\section*{Frictional extrusion of a via and its one-half residual}

\paragraph{The statement, with its symbols.}
A long elastic via of radius $a$ and axial modulus $E$ sits in a rigid matrix and slides against its wall at a constant shear stress $\tau$. Heating that raises the misfit strain from zero to $e_m$ makes the via slip down to a depth $\ell_m$ and pushes its free end out by $U_m$. Cooling to the initial temperature leaves an extrusion $U_r$. The comments below derive
\begin{equation}
\ell_m=\frac{aEe_m}{2\tau},\qquad
U_m=\frac{aEe_m^2}{4\tau},\qquad
U_r=\frac{U_m}{2},
\label{eq:result}
\end{equation}
and show that ``long'' means a via length of at least $\ell_m$. The length $a$ is the radius, so a quoted diameter has to be halved before it is inserted.

\paragraph{What is assumed.}
There are five premises.
\begin{enumerate}
\item The fill is a circular cylinder of radius $a$ and length $L$. The depth $z$ runs from the top, $z=0$, to the bottom, $z=L$. The top carries no load, and the bottom is attached to the matrix.
\item The matrix expands with temperature but does not deform under stress. Displacements and strains are measured relative to the thermally expanded matrix and are small, so that $a$ and $L$ are treated as constants.
\item The fill is one-dimensional and linearly elastic, with constant modulus $E$. Each cross-section has one axial displacement and one axial stress. The misfit $e$ is the axial strain that the fill takes at zero axial stress; it is a positive constant times the temperature rise $T-T_0$.
\item The wall holds without slipping any shear stress up to $\tau$ in magnitude, and it slides at $\tau$. This stress is the same in both directions and is independent of temperature, normal pressure, sliding speed and distance slid. No additional bond has to be broken to start the sliding.
\item At $T_0$ the fill is free of stress and flush with the surface. The temperature is uniform, and the fill is in static equilibrium at each instant.
\end{enumerate}

\paragraph{Which way is positive.}
Let $u(z,t)$ be the displacement of a cross-section, counted positive outward, toward decreasing $z$. By the second premise $u$ is also the slip at the wall, and the extrusion is $U=u(0,t)$. A prime denotes $\partial/\partial z$, and a dot denotes the derivative with respect to time $t$. The section initially at $z$ moves to $z-u$, so the axial strain is $-u'$. With the axial stress $\sigma$ positive in tension, the third premise reads
\begin{equation}
\sigma=E\,(-u'-e).
\label{eq:hooke}
\end{equation}
The end conditions are $\sigma=0$ at $z=0$ and $u=0$ at $z=L$. Solving \eqref{eq:hooke} for $-u'$ and integrating over the length gives the extrusion as the integral of the strain,
\begin{equation}
U=\int_0^L\Bigl(e+\frac{\sigma}{E}\Bigr)\,dz .
\label{eq:extr}
\end{equation}

\paragraph{Where the factor $2/a$ comes from.}
Let $q$ be the shear traction that the wall exerts on the fill, counted positive inward, toward increasing $z$. A slice between $z$ and $z+dz$ receives the force $\pi a^2\sigma'\,dz$ from its two faces and the force $2\pi a\,q\,dz$ from the wall. Their sum vanishes, so
\begin{equation}
\sigma'=-\frac{2q}{a}.
\label{eq:balance}
\end{equation}
The factor $2/a$ is the perimeter divided by the cross-sectional area.

\paragraph{Friction is an inequality until the wall moves.}
The fourth premise, with friction opposing the motion, is
\begin{equation}
|q|\le\tau,\qquad
q=+\tau\ \text{ where }\dot u>0,\qquad
q=-\tau\ \text{ where }\dot u<0 .
\label{eq:friction}
\end{equation}
The sign of $q$ is set by the slip rate $\dot u$, so a section that has been displaced outward and is now moving inward has $q=-\tau$. Where $\dot u=0$, the traction takes whatever value within the bound equilibrium requires. Equations \eqref{eq:balance} and \eqref{eq:friction} give $|\sigma'|\le2\tau/a$, so the stress cannot jump along the via. This continuity will locate each slip front. The displacement is continuous because the fill stays in one piece, and we seek solutions that are piecewise smooth in $z$ and $t$. To shorten the formulas we define the inverse length
\begin{equation}
k=\frac{\tau}{aE}.
\label{eq:k}
\end{equation}

\paragraph{Why slip starts at once, and how deep it goes.}
Let $e$ rise from zero. If no section slipped, $u=0$ in \eqref{eq:hooke} would give $\sigma=-Ee$ up to the top, where the stress has to vanish. Some slip therefore occurs for any $e>0$. We try a zone of outward slip, $0<z<\ell$, above a zone that has not moved. In the slipping zone $q=\tau$, and \eqref{eq:balance} is integrated from $\sigma(0)=0$. In the unmoved zone \eqref{eq:hooke} gives the stress directly:
\begin{equation}
\sigma=
\begin{cases}
-2\tau z/a, & 0\le z\le\ell,\\
-Ee, & \ell\le z\le L .
\end{cases}
\label{eq:heatstress}
\end{equation}
The deep stress is uniform, so by \eqref{eq:balance} the wall there carries no shear. Continuity of $\sigma$ at the front requires $2\tau\ell/a=Ee$, that is,
\begin{equation}
\ell=\frac{aEe}{2\tau}=\frac{e}{2k}.
\label{eq:ell}
\end{equation}
Written as $2\pi a\tau\ell=\pi a^2Ee$, this says that the friction on the slipping zone balances the thrust of the compressed fill beneath it. The construction requires $\ell\le L$, which we assume up to the peak temperature until the short via is taken up below.

\paragraph{Why the extrusion is quadratic in the misfit.}
In the slipping zone, \eqref{eq:hooke} and \eqref{eq:heatstress} give $u'=2kz-e=-2k(\ell-z)$. Integration from $u(\ell)=0$ yields
\begin{equation}
u=k(\ell-z)^2\quad(0\le z\le\ell),\qquad
U=k\ell^2=\frac{e\ell}{2}=\frac{aEe^2}{4\tau}.
\label{eq:heat}
\end{equation}
The strain falls linearly from $e$ at the top to zero at the front, so the integral \eqref{eq:extr} is the area of a triangle of height $e$ and base $\ell$. Both are proportional to the misfit, which accounts for the square.

The assumed direction of sliding remains to be checked. Since $\dot\ell=\dot e/(2k)$, the slip rate is $\dot u=\dot e\,(\ell-z)$, which is positive throughout the zone during heating and agrees with $q=+\tau$. Below the front $\dot u=0$ and $q=0$, which also satisfies \eqref{eq:friction}. At the peak misfit $e_m$, equations \eqref{eq:ell} and \eqref{eq:heat} are the first two formulas of \eqref{eq:result}.

\paragraph{Why a successful guess is the solution.}
Suppose that two solutions, labelled 1 and 2, have the same history $e(t)$ and the same initial state. Put $v=u_1-u_2$, so that $\sigma_1-\sigma_2=-Ev'$, and define $N=\tfrac12E\int_0^L(v')^2\,dz$. Differentiating, integrating by parts and using \eqref{eq:balance}, we find
\begin{equation}
\begin{aligned}
\dot N&=-\int_0^L(\sigma_1-\sigma_2)\,\dot v'\,dz
=\int_0^L(\sigma_1-\sigma_2)'\,\dot v\,dz\\
&=-\frac{2}{a}\int_0^L(q_1-q_2)(\dot u_1-\dot u_2)\,dz .
\end{aligned}
\label{eq:unique}
\end{equation}
The boundary terms vanish because both stresses are zero at the top and both displacements are zero at the bottom. By \eqref{eq:friction}, $q_1\dot u_1=\tau|\dot u_1|\ge q_2\dot u_1$, and likewise $q_2\dot u_2\ge q_1\dot u_2$. Adding these inequalities shows that the last integrand is non-negative, so $\dot N\le0$. Because $N$ starts at zero and cannot be negative, it stays zero. Then $v'=0$, and $v(L)=0$ gives $v=0$. A trial solution that meets \eqref{eq:hooke}, \eqref{eq:balance}, \eqref{eq:friction} and the end conditions is thus the unique solution, on cooling as well as on heating.

\paragraph{Why cooling does not retrace heating.}
Let the misfit fall to $e=e_m-\eta$, with $\eta$ increasing from zero. Retracing \eqref{eq:heat} would combine $\dot u<0$ with $q=+\tau$, which \eqref{eq:friction} forbids. Holding every section at its peak displacement would add $E\eta$ to the stress at every depth, including the unloaded top. We therefore try a zone of inward slip, $0<z<r$ with $r\le\ell_m$, above sections that keep their peak displacements.

Let $\delta$ denote the change from the peak state. Subtracting the peak values in \eqref{eq:hooke} and \eqref{eq:balance} gives
\begin{equation}
\delta\sigma=E\,(\eta-\delta u'),\qquad
\delta\sigma'=-\frac{2\,\delta q}{a}.
\label{eq:increment}
\end{equation}
In the reverse zone the traction has gone from $+\tau$ to $-\tau$, so $\delta q=-2\tau$ and $\delta\sigma=4\tau z/a$. Below that zone $\delta u=0$ and $\delta\sigma=E\eta$. Continuity at the new front gives
\begin{equation}
r=\frac{aE\eta}{4\tau}=\frac{\eta}{4k}.
\label{eq:r}
\end{equation}
For equal changes of misfit, the reverse front advances half as far as the first front did, because the traction changes by $2\tau$ instead of $\tau$. The condition $r\le\ell_m$ holds for $\eta\le2e_m$, a range that includes the return to $T_0$.

\paragraph{The cooling branch in full.}
In the reverse zone, \eqref{eq:increment} gives $\delta u'=\eta-4kz=4k(r-z)$. With $\delta u(r)=0$ this integrates to $\delta u=-2k(r-z)^2$. The displacement there and the extrusion are therefore
\begin{equation}
u=k(\ell_m-z)^2-2k(r-z)^2,\qquad
U=\frac{aE}{4\tau}\Bigl(e_m^2-\frac{\eta^2}{2}\Bigr).
\label{eq:cool}
\end{equation}
Adding $\delta\sigma$ to the peak stress gives three zones:
\begin{equation}
\sigma=
\begin{cases}
2\tau z/a, & 0\le z\le r,\\
E\eta-2\tau z/a, & r\le z\le\ell_m,\\
-E(e_m-\eta), & \ell_m\le z\le L .
\end{cases}
\label{eq:coolstress}
\end{equation}
In the first, $\dot u=-\dot\eta\,(r-z)$ is negative and $q=-\tau$. In the second, the fill is at rest and the traction keeps the value $+\tau$, since a uniform change of stress leaves $\sigma'$ unaltered. In the third, the fill is at rest and $q=0$. Each zone satisfies \eqref{eq:friction}, so by \eqref{eq:unique} this is the cooling solution.

\paragraph{The half, and what holds it in place.}
At the initial temperature $\eta=e_m$, and \eqref{eq:r} gives $r=\ell_m/2$. Equation \eqref{eq:cool} becomes
\begin{equation}
U_r=\frac{aEe_m^2}{8\tau}=\frac{U_m}{2},
\label{eq:half}
\end{equation}
which completes \eqref{eq:result}. The radius, the modulus, the sliding stress and the peak misfit all cancel from the ratio.

The stress \eqref{eq:coolstress} is now a triangle of tension. It rises from zero at the top to $Ee_m/2$ at depth $\ell_m/2$ and returns to zero at $\ell_m$. With $e=0$, equation \eqref{eq:extr} gives the extrusion as the area of this triangle divided by $E$, namely $e_m\ell_m/4$, in agreement with \eqref{eq:half}. The residual extrusion is thus an elastic stretch of the fill. The wall pulls the upper half of the slipped length outward and the lower half inward, with equal forces $\pi a\tau\ell_m$, and so keeps it stretched. By \eqref{eq:cool}, bringing the top flush with the surface requires $\eta=\sqrt2\,e_m$, which means cooling below $T_0$.

\paragraph{The half expresses the symmetry of the friction.}
To see this, relax the fourth premise for the length of this comment: let outward sliding take the stress $\tau$ and inward sliding a stress $\tau_-$, so that $-\tau_-\le q\le\tau$. The heating solution is unchanged, and the inequalities used after \eqref{eq:unique} still hold. On reversal $\delta q=-(\tau+\tau_-)$, so that $r=aE\eta/[2(\tau+\tau_-)]$. The retraction is again the area of a triangle, $\eta r/2$, and at $\eta=e_m$ it leaves
\begin{equation}
\frac{U_r}{U_m}=1-\frac{\tau}{\tau+\tau_-}=\frac{\tau_-}{\tau+\tau_-}.
\label{eq:asym}
\end{equation}
This fraction equals $1/2$ when $\tau_-=\tau$ and differs from it otherwise.

\paragraph{A second cycle adds nothing.}
Return to equal sliding stresses and reheat from the residual state. A new zone of outward slip, $0<z<s$, starts at the top, and in it the traction changes from $-\tau$ to $+\tau$. The steps from \eqref{eq:increment} to \eqref{eq:cool} apply with the signs of the changes reversed. They give the added displacement $2k(s-z)^2$, with
\begin{equation}
s=\frac{e}{4k},\qquad
U=\frac{U_m}{2}+\frac{aEe^2}{8\tau}\qquad(0\le e\le e_m).
\label{eq:reheat}
\end{equation}
At $e=e_m$ the front reaches $s=\ell_m/2$, and the added displacement cancels, section by section, the displacement lost on cooling. The first peak state is restored. Repeated cycles between the same two temperatures therefore move the top back and forth between $U_m/2$ and $U_m$, with no accumulation.

The first heating \eqref{eq:heat} is compared with the cooling \eqref{eq:cool} and the reheating \eqref{eq:reheat} in the figure, which plots $U/U_m$ against $e/e_m$ and so holds for any long via, whatever its $a$, $E$ and $\tau$. Each branch is a parabola that starts with zero slope, but the two that follow a reversal have half the curvature of the first, so cooling ends at $U_m/2$ instead of zero. Reheating runs below the cooling curve and rejoins it at the peak, closing the loop that every later cycle repeats.

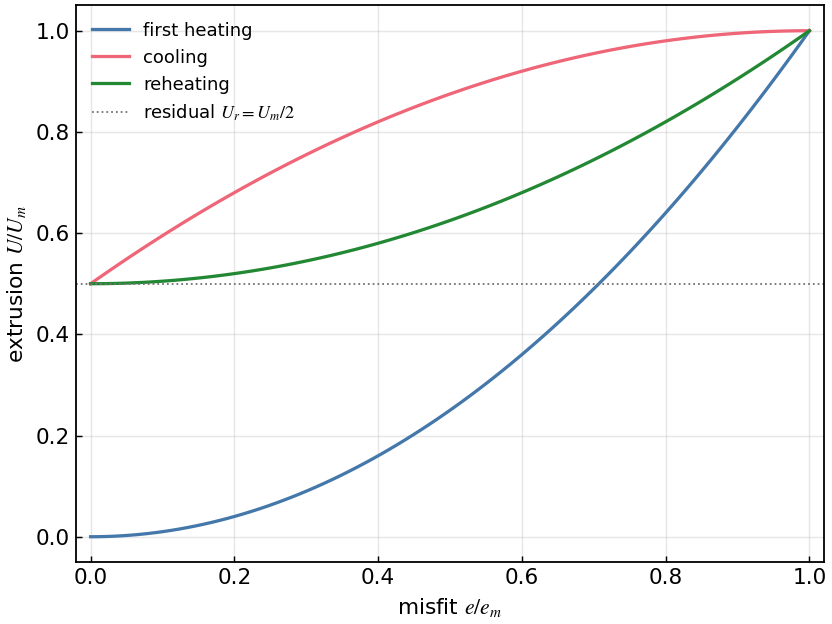

\paragraph{Where the work goes.}
The stored elastic energy is $S=\pi a^2\int_0^L\sigma^2/(2E)\,dz$. Differentiate it, insert $\dot\sigma/E=-\dot u'-\dot e$, and integrate by parts as in \eqref{eq:unique}. With $q\dot u=\tau|\dot u|$ the result is
\begin{equation}
-\pi a^2\,\dot e\int_0^L\sigma\,dz=\dot S+2\pi a\tau\int_0^L|\dot u|\,dz .
\label{eq:power}
\end{equation}
The left side is the power supplied through the changing misfit, and the last term is the frictional dissipation. By \eqref{eq:extr}, $\int_0^L\sigma\,dz=E(U-eL)$. The term in $eL$ integrates to zero over a closed cycle of $e$, so the work supplied is $W=-\pi a^2E\oint U\,de$. Between $e=0$ and $e_m$, the area under the heating curve \eqref{eq:heat} is $e_m^3/(12k)$, and that under the cooling curve \eqref{eq:cool} is $5e_m^3/(24k)$. Their difference is $e_m^3/(8k)$, so $W=W_0/4$, where $W_0=\pi a^2Ee_m^2\ell_m$.

Each section moves in one direction during each half of the cycle. The dissipations on heating and cooling are thus $2\pi a\tau$ times the integrals of the distance slid, and the energy left at $T_0$ follows from the triangle of tension:
\begin{equation}
\begin{aligned}
Q_h&=2\pi a\tau\int_0^{\ell_m}k(\ell_m-z)^2\,dz=\frac{W_0}{6},\\
Q_c&=2\pi a\tau\int_0^{\ell_m/2}2k\Bigl(\frac{\ell_m}{2}-z\Bigr)^2dz=\frac{W_0}{24},\\
S_r&=\frac{\pi a^2}{E}\int_0^{\ell_m/2}\Bigl(\frac{2\tau z}{a}\Bigr)^2dz=\frac{W_0}{24}.
\end{aligned}
\label{eq:energy}
\end{equation}
These add up to $W_0/4$, as \eqref{eq:power} requires. Five sixths of the net work of the first cycle are dissipated, and one sixth stays in the stretched fill.

\paragraph{What ``long'' has to mean.}
Keep $\ell_m$ as an abbreviation for $e_m/(2k)$, and suppose that $\lambda=L/\ell_m$ is less than one. The first front then reaches the bottom before the peak. From that moment $\sigma=-2\tau z/a$ over the whole length, and \eqref{eq:hooke} gives $u=e(L-z)-k(L^2-z^2)$, whose rate $\dot e\,(L-z)$ is outward as required. The peak extrusion is $k\ell_m^2\lambda(2-\lambda)$.

For $\lambda\ge1/2$ the reverse zone fits inside the via down to $T_0$, and the retraction is still $k\ell_m^2/2$. For $\lambda<1/2$ the reverse front reaches the bottom too. Thereafter $\sigma=2\tau z/a$ and $u=e(L-z)+k(L^2-z^2)$, which leaves the extrusion $kL^2$ at $e=0$. The ratio of residual to peak extrusion is therefore
\begin{equation}
\frac{U_r}{U_m}=
\begin{cases}
\dfrac{\lambda}{2-\lambda}, & 0<\lambda\le\frac12,\\[2ex]
1-\dfrac{1}{2\lambda(2-\lambda)}, & \frac12\le\lambda\le1,\\[2ex]
\dfrac12, & \lambda\ge1 .
\end{cases}
\label{eq:short}
\end{equation}
The first branch does not exceed $1/3$. The second is below $1/2$ for $\lambda<1$, because $\lambda(2-\lambda)=1-(1-\lambda)^2<1$. Under the five premises, $L\ge\ell_m$ is thus both necessary and sufficient for the one-half residual.

\paragraph{What $E$ and $e$ stand for.}
A one-dimensional law follows from three-dimensional elasticity once a lateral condition is chosen. Take a cubic crystal with a cube axis along the via and stiffnesses $C_{11}$ and $C_{12}$. With constant linear expansion coefficients $\alpha_f$ for the fill and $\alpha_s<\alpha_f$ for the matrix, the thermal mismatch is $\varepsilon_T=(\alpha_f-\alpha_s)(T-T_0)$ in every direction. For axial strain $\varepsilon_z=-u'$ and equal lateral strains $\varepsilon_\perp$, Hooke's law gives the axial and lateral stresses
\begin{equation}
\begin{aligned}
\sigma&=C_{11}(\varepsilon_z-\varepsilon_T)+2C_{12}(\varepsilon_\perp-\varepsilon_T),\\
\sigma_\perp&=C_{12}(\varepsilon_z-\varepsilon_T)+(C_{11}+C_{12})(\varepsilon_\perp-\varepsilon_T).
\end{aligned}
\label{eq:cubic}
\end{equation}
A simple bar, on which the wall acts through shear alone, has $\sigma_\perp=0$. Eliminating $\varepsilon_\perp$ then gives \eqref{eq:hooke} with
\begin{equation}
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},\qquad e=\varepsilon_T .
\label{eq:bar}
\end{equation}
A confined fill, whose radius is also fixed by the wall, has $\varepsilon_\perp=0$. The first line of \eqref{eq:cubic} then gives \eqref{eq:hooke} with
\begin{equation}
E=C_{11},\qquad e=\Bigl(1+\frac{2C_{12}}{C_{11}}\Bigr)\varepsilon_T .
\label{eq:confined}
\end{equation}
The derivation of \eqref{eq:result} holds for either pair. Since the extrusion of a long via is proportional to $Ee_m^2$, confinement multiplies both $U_m$ and $U_r$ by
\begin{equation}
G=\frac{(C_{11}+2C_{12})(C_{11}+C_{12})}{C_{11}(C_{11}-C_{12})}.
\label{eq:gain}
\end{equation}

\paragraph{Numerical illustration.}
Consider a model copper via of diameter 10~$\mu$m, hence of radius 5~$\mu$m, and of length 100~$\mu$m. It is heated from 293~K to 393~K and cooled back. Its weak barrier interface has an assumed sliding stress of 20~MPa, and the rigid matrix has an assumed expansion coefficient of 3~ppm/K. The fill is assumed to be a single crystal, with a cube axis along the via, that stays elastic throughout the cycle.

For copper we use the compiled room-temperature stiffnesses $C_{11}=$~168.3~GPa and $C_{12}=$~121.2~GPa (Blaschke) and the compiled expansion coefficient of 16.5~ppm/K at 293~K (Kaye and Laby Online, NPL). All three are assumed constant over the cycle. The peak thermal mismatch is then 0.135\,\%. Equation \eqref{eq:result}, with \eqref{eq:bar} or \eqref{eq:confined}, gives the following values for the model.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Simple bar & Confined fill\\
\hline
Modulus $E$ (GPa) & 66.8 & 168\\
Peak misfit $e_m$ (\%) & 0.135 & 0.329\\
Deep compression at the peak, $Ee_m$ (MPa) & 90.2 & 554\\
Slip length $\ell_m$ ($\mu$m) & 11.3 & 69.3\\
Peak extrusion $U_m$ (nm) & 7.61 & 114\\
Reverse slip length at $T_0$ ($\mu$m) & 5.64 & 34.7\\
Largest residual tension, $Ee_m/2$ (MPa) & 45.1 & 277\\
Residual extrusion $U_r$ (nm) & 3.81 & 57.1\\
\hline
\end{tabular}
\end{center}

Both slip lengths are shorter than the via, so the last branch of \eqref{eq:short} applies in both columns. The simple bar extrudes by 7.61~nm and keeps 3.81~nm after cooling. Confinement multiplies both figures by $G=$~15.0, by \eqref{eq:gain}, and the residual remains one half of the peak.